# Threshold step of a single oxide charge in the charge-sheet picture

A defect in the gate oxide changes its charge by one elementary charge, and the threshold voltage steps. This guide derives the size and sign of that step for a uniform channel. At each **Predict** line, cover the text below it and write down your answer first.

## 1. Conventions and premises

The coordinate $z$ runs from the channel interface at $z=0$ to the gate at $z=t$. The defect sits at $z=x$, with $0<x<t$, so $x$ is its distance from the channel. The gate covers a channel of width $W$ and length $L$.

The symbol $q>0$ is the elementary charge, and $Q$ is the *change* in the charge of the defect. Electron capture gives $Q=-q$ and electron emission gives $Q=+q$, whatever the charge state was before.

The premises are:

1. The oxide has a uniform permittivity $\varepsilon$. Its capacitance per area is $C_\mathrm{ox}=\varepsilon/t$.
2. The gate is a metallic equipotential.
3. The channel is uniform over the area $WL$, and the drain voltage is taken in the limit of zero.
4. The electrostatic potential $\varphi$ is zero deep in the semiconductor body, where the field vanishes. Its value at the interface is the surface potential $\psi_s$.
5. The semiconductor charge per area, $Q_s$, is a function of $\psi_s$. It contains both mobile and depletion charge.
6. The threshold voltage $V_T$ is the gate voltage at which $\psi_s$ reaches a fixed value $\psi_T$. The charge there is $Q_T=Q_s(\psi_T)$.
7. All other oxide and interface charges stay as they are when the defect changes its charge.
8. **Charge-sheet premise:** the charge $Q$ is spread evenly over the plane $z=x$, with density
$$\sigma=\frac{Q}{WL}.$$

Section 6 replaces premise 8 by a true point charge and states what is then needed for the same answer.

## 2. The field on each side of the sheet

The sheet is uniform, so the field points along $z$. Let $E$ be its component toward the gate.

**Predict.** The sheet divides the oxide into two layers. In which of them does the field contain $\sigma$, if $Q_s$ is held fixed?

Apply Gauss's law to a box that starts deep in the body, where $E=0$, and ends at a height $z$ in the oxide. The displacement $\varepsilon E$ through its top face equals the charge per area inside. Below the sheet, the box contains the semiconductor charge. Above it, the box contains the sheet as well:

$$E(z)=\begin{cases}\dfrac{Q_s}{\varepsilon}, & 0<z<x,\\ \dfrac{Q_s+\sigma}{\varepsilon}, & x<z<t.\end{cases}$$

At fixed $Q_s$, the sheet therefore changes the field in the layer between itself and the gate. That layer has thickness $t-x$.

The unchanged charges of premise 7 add a further field. By the linearity of Gauss's law, this extra field is the same before and after the defect changes its charge. Its contribution to the voltage is thus a constant, which the next section absorbs.

## 3. From field to gate voltage

**Predict.** A positive sheet is added and $Q_s$ is held fixed. Does the potential at the gate go up or down?

Since $E=-d\varphi/dz$, the potential difference across the oxide is

$$\varphi(t)-\varphi(0)=-\int_0^t E\,dz=-\frac{Q_s}{\varepsilon}\,x-\frac{Q_s+\sigma}{\varepsilon}\,(t-x).$$

Collect the two terms in $Q_s$:

$$\varphi(t)-\varphi(0)=-\frac{Q_s t}{\varepsilon}-\frac{\sigma(t-x)}{\varepsilon}.$$

Now use $\varepsilon=C_\mathrm{ox}t$:

$$\varphi(t)-\varphi(0)=-\frac{Q_s}{C_\mathrm{ox}}-\frac{\sigma}{C_\mathrm{ox}}\left(1-\frac{x}{t}\right).$$

A positive sheet lowers the gate potential that belongs to a given semiconductor charge.

The applied gate voltage, measured from the body, differs from $\varphi(t)$ by a constant. This constant contains the work-function difference between gate and body. Together with the constant from the unchanged charges, it is called $V_0$. With $\varphi(0)=\psi_s$,

$$V_G=V_0+\psi_s-\frac{Q_s(\psi_s)}{C_\mathrm{ox}}-\frac{\sigma}{C_\mathrm{ox}}\left(1-\frac{x}{t}\right).\tag{1}$$

## 4. The threshold step

**Predict.** Equation (1) is evaluated at threshold with and without the sheet. Which of its four terms survive in the difference?

At threshold, $\psi_s=\psi_T$ and $Q_s=Q_T$ in both cases. Without the sheet,

$$V_T^{(0)}=V_0+\psi_T-\frac{Q_T}{C_\mathrm{ox}}.$$

With the sheet,

$$V_T=V_0+\psi_T-\frac{Q_T}{C_\mathrm{ox}}-\frac{\sigma}{C_\mathrm{ox}}\left(1-\frac{x}{t}\right).$$

The first three terms cancel in the difference. Insert $\sigma=Q/(WL)$:

$$\boxed{\Delta V_T=V_T-V_T^{(0)}=-\frac{Q}{C_\mathrm{ox}WL}\left(1-\frac{x}{t}\right)}\tag{2}$$

For one elementary charge, $|Q|=q$, and the magnitude of the step is

$$\boxed{\eta(x)=\frac{q}{C_\mathrm{ox}WL}\left(1-\frac{x}{t}\right)}\tag{3}$$

The sign follows from (2). Electron capture, $Q=-q$, moves $V_T$ by $+\eta$. Electron emission, $Q=+q$, moves it by $-\eta$. These are algebraic shifts of the gate voltage.

**Predict.** Where in the oxide does a charge give the largest step, and where does the step vanish?

The factor $1-x/t$ falls linearly from one to zero as $x$ goes from the channel to the gate. A charge next to the channel gives the largest step,

$$\eta_0=\frac{q}{C_\mathrm{ox}WL}.$$

As the charge approaches the gate, the layer whose field it changes shrinks to nothing, and the step tends to zero.

If the defect is equally likely to lie at any depth, the mean step is

$$\langle\eta\rangle=\frac{\eta_0}{t}\int_0^t\left(1-\frac{x}{t}\right)dx=\frac{\eta_0}{2}.$$

## 5. A second route: disturb, then compensate

The semiconductor responds to the oxide charge, yet its capacitance is absent from (3). A second calculation shows how it drops out.

**Predict.** Suppose the semiconductor charge responds more strongly to the surface potential. Does the threshold step become smaller?

Define the semiconductor capacitance per area at threshold,

$$C_s=-\left.\frac{dQ_s}{d\psi_s}\right|_{\psi_T}>0.$$

**Disturb.** Start at threshold, keep $V_G$ fixed and add the sheet. To first order in the disturbance, (1) gives

$$0=\delta\psi_s+\frac{C_s}{C_\mathrm{ox}}\,\delta\psi_s-\frac{\sigma}{C_\mathrm{ox}}\left(1-\frac{x}{t}\right),$$

and therefore

$$\delta\psi_s=\frac{\sigma}{C_\mathrm{ox}+C_s}\left(1-\frac{x}{t}\right).$$

A larger $C_s$ does reduce the disturbance of the surface potential.

**Compensate.** Now change the gate voltage by $\delta V_G$ at fixed $\sigma$. Equation (1) gives $\delta V_G=(1+C_s/C_\mathrm{ox})\,\delta\psi_s$, so the surface potential moves by

$$\delta\psi_s'=\frac{C_\mathrm{ox}}{C_\mathrm{ox}+C_s}\,\delta V_G.$$

The surface returns to threshold when $\delta\psi_s+\delta\psi_s'=0$. The denominator $C_\mathrm{ox}+C_s$ is common to both terms and cancels:

$$\delta V_G=-\frac{\sigma}{C_\mathrm{ox}}\left(1-\frac{x}{t}\right).$$

This is (2) again. A larger $C_s$ weakens the effect of the oxide charge and the effect of the gate by the same factor, so the step in $V_T$ stays the same.

The disturbance also shows how the countercharge is shared. At fixed gate voltage the semiconductor charge changes by

$$\delta Q_s=-C_s\,\delta\psi_s=-\sigma\,\frac{C_s}{C_\mathrm{ox}+C_s}\left(1-\frac{x}{t}\right).$$

In the limit $C_s/C_\mathrm{ox}\to\infty$, this becomes $-\sigma(1-x/t)$. The field vanishes inside the gate and deep in the body, so the total charge change must be zero. The gate then takes the rest, $-\sigma x/t$. In this limit the factor $1-x/t$ is the share of the countercharge that sits on the channel side.

## 6. From the sheet to a point charge

A single defect is a point, at lateral position $(y_0,s_0)$ with $0<y_0<L$ and $0<s_0<W$. Its potential varies along the channel length $y$ and the width $s$. Drop premise 8 and adopt three others:

- No electric flux passes through the side faces of the oxide block $0<y<L$, $0<s<W$.
- The semiconductor responds locally and linearly about threshold: $Q_s=Q_T-C_s(\psi_s-\psi_T)$ at each point. Here $Q_s$ is the local value of $\varepsilon E$ at $z=0$.
- Threshold means that the *area average* of $\psi_s$ equals $\psi_T$.

**Predict.** Average Poisson's equation over the area $WL$. What happens to the lateral derivatives, and what becomes of the point charge?

The added charge enters Poisson's equation in the oxide as

$$\varepsilon\left(\frac{\partial^2\varphi}{\partial y^2}+\frac{\partial^2\varphi}{\partial s^2}+\frac{\partial^2\varphi}{\partial z^2}\right)=-Q\,\delta(y-y_0)\,\delta(s-s_0)\,\delta(z-x).$$

The unchanged charges are again left to the constant $V_0$. Integrate over $y$ and $s$ and divide by $WL$. The first lateral term gives

$$\int_0^L\frac{\partial^2\varphi}{\partial y^2}\,dy=\left.\frac{\partial\varphi}{\partial y}\right|_{y=L}-\left.\frac{\partial\varphi}{\partial y}\right|_{y=0}=0,$$

because no flux crosses the side faces. The term in $s$ vanishes in the same way. With a bar for the area average, what remains is

$$\varepsilon\,\frac{d^2\bar\varphi}{dz^2}=-\frac{Q}{WL}\,\delta(z-x)=-\sigma\,\delta(z-x).$$

This is the equation of the uniform sheet, and the lateral position $(y_0,s_0)$ has dropped out.

The boundary conditions must agree too. The gate is an equipotential, so $\bar\varphi(t)=V_G-V_0$. At the interface, $\bar\varphi(0)=\bar\psi_s$ and $\varepsilon\bar E(0)=\bar Q_s$. The average of the linear response is

$$\bar Q_s=Q_T-C_s(\bar\psi_s-\psi_T).$$

At threshold $\bar\psi_s=\psi_T$, and hence $\bar Q_s=Q_T$. The averaged problem has the same equation and the same threshold values as the sheet problem, so it gives the same step (2).

**Predict.** Which of the three new premises would you need to revisit if $Q_s$ were a curved function of $\psi_s$?

It is the second. With a curved $Q_s(\psi_s)$, the average of $Q_s$ is in general different from $Q_s$ at the average potential. The step $\bar Q_s=Q_T$ then no longer follows from $\bar\psi_s=\psi_T$.

## 7. Using an equivalent oxide thickness

The equivalent oxide thickness $t_\mathrm{eq}$ is the thickness of a reference oxide with the same capacitance per area. If the reference has relative permittivity $\kappa_\mathrm{ref}$, then

$$C_\mathrm{ox}=\frac{\varepsilon_0\kappa_\mathrm{ref}}{t_\mathrm{eq}}.$$

**Predict.** May you put a physical distance $x$ over $t_\mathrm{eq}$ in equation (3)?

Let the actual oxide have relative permittivity $\kappa$. Equal capacitance requires $\kappa/t=\kappa_\mathrm{ref}/t_\mathrm{eq}$, and so

$$\frac{x}{t}=\frac{\kappa_\mathrm{ref}}{\kappa}\,\frac{x}{t_\mathrm{eq}}.$$

The two ratios agree when $\kappa=\kappa_\mathrm{ref}$. For any other $\kappa$, a physical distance must be divided by the physical thickness. Stating the depth as the fraction $x/t$ avoids the conversion.

## 8. Numerical illustration

Take a model transistor with $W=$ 30 nm, $L=$ 20 nm and $t_\mathrm{eq}=$ 1 nm. The relative permittivity of the reference oxide is assumed to be $\kappa_\mathrm{ref}=$ 3.9. One electron is captured, so $Q=-q$.

**Predict.** Before reading on, decide whether the threshold moves up or down, and how the step changes if the defect moves from the channel interface to a depth $x/t=$ 0.25.

The capacitance per area is

$C_\mathrm{ox}=\varepsilon_0\kappa_\mathrm{ref}/t_\mathrm{eq}=$ 0.0345 F/m².

Multiplying by the gate area gives the total oxide capacitance,

$C_\mathrm{ox}WL=$ 2.07 × 10⁻¹⁷ F.

Equation (3) then gives the steps below. By equation (2), all of them are upward for electron capture.

| Position of the charge | Threshold step (mV) |
|---|---|
| At the channel interface, $x\to0$ | 7.73 |
| At depth $x/t=$ 0.25 | 5.80 |
| Mean over evenly distributed depths | 3.87 |

For this model transistor, one electron captured next to the channel raises the threshold voltage by 7.73 mV. At the depth $x/t=$ 0.25, the same electron raises it by 5.80 mV.

The height $z/t$ runs from the channel interface to the gate in the plot of the potential change caused by capturing one electron, with the surface held at threshold. The curves belong to four depths $x/t$ of the charge sheet, at fixed $W=$ 30 nm, $L=$ 20 nm, $t_\mathrm{eq}=$ 1 nm and $\kappa_\mathrm{ref}=$ 3.9. Each curve stays at zero up to the sheet and then rises with the same slope, and its value at the gate is the threshold step.

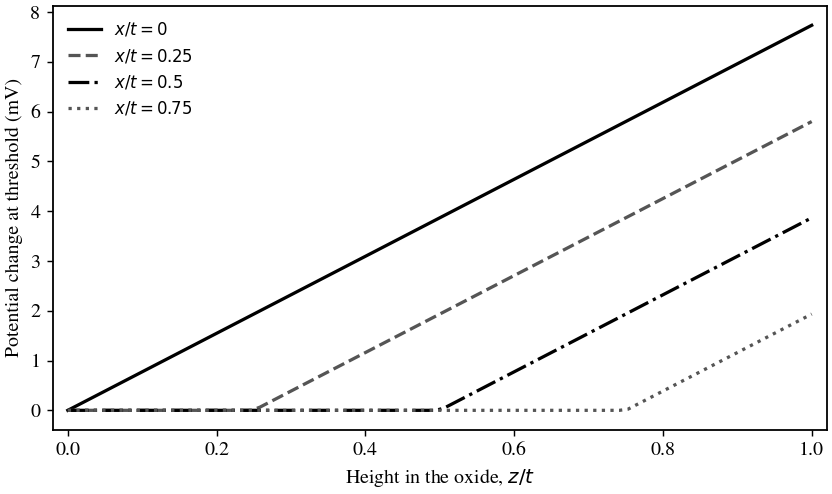

